How does a mirror's reflection sense a layer buried inside it? Take 20 transparent layers on a model metal, with refractive indices 2.2 and 1.5 in turn. Let $r$ be the calculated reflection amplitude and $d_j$ the thickness of layer $j$. Suppose the slope $|\partial r/\partial d_j|$ varies as the field amplitude in the layer to some power $p$. Two readings in panel (b) and one in panel (a) are enough to find $p$.

Start between the dotted lines, where interference stops waves from travelling through the stack. The dashed curve gives the exponent by which the field amplitude shrinks over each pair of layers. At its farthest point to the right I read $\kappa = 0.37 \pm 0.02$.

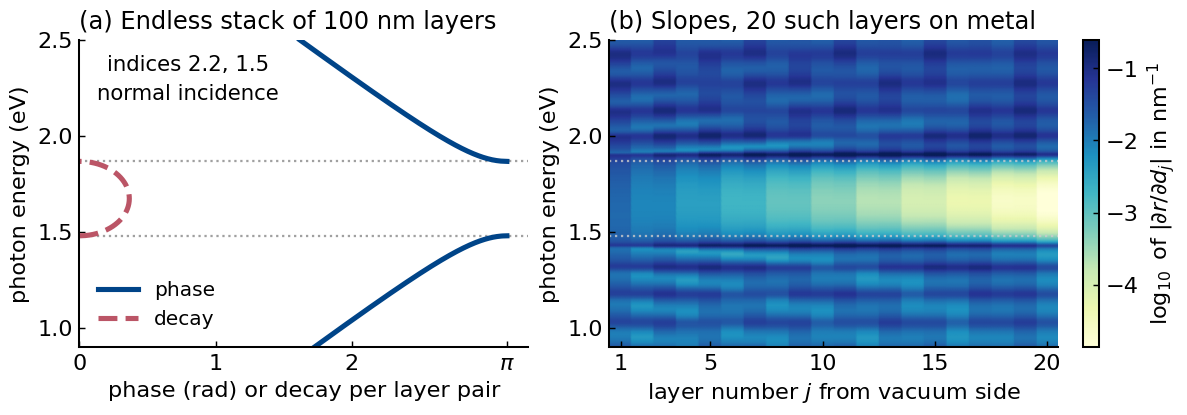

Now carry the energy of that point across to panel (b), and match the colours of layers 1 and 15 to the bar. Both layers have the high index, so the material factor in the slope is the same for both, and they lie seven pairs apart. Each colour can be read to about 0.2 of a decade. The two readings differ by $2.2 \pm 0.3$ decades, so the slope shrinks per pair with the exponent

$$\frac{2.2 \times 2.303}{7} = 0.72 \pm 0.10 .$$

Dividing by the exponent for the field gives

$$p = \frac{0.72}{0.37} \approx 2.0 \pm 0.3 .$$

The slope follows the square of the field. One factor is easy to accept: light has to reach the layer before the layer can matter. The other belongs to the way back. A small change of thickness acts as a weak source inside the stack, and its wave must get out through the same layers, shrinking just as the incoming wave did.

This is what lies behind a shortcut in computing such slopes. In general, one needs a second, "adjoint" field that tells how strongly a disturbance at each depth affects the output. Here reciprocity makes that field a copy of the first, apart from a constant factor and an exchange of its electric and magnetic parts with one change of sign. One solution for the incident wave therefore supplies the slopes for all 20 layers.

The square also sets a depth. A pair is 200 nm thick, so the field falls by a factor $e$ in $200/0.37 \approx 540$ nm, but the sensitivity does so in only $200/0.72 \approx 280$ nm, with an uncertainty of about 40 nm. To adjust the reflection through layer 15, choose an energy just outside the dotted lines, and see how dark its column becomes there.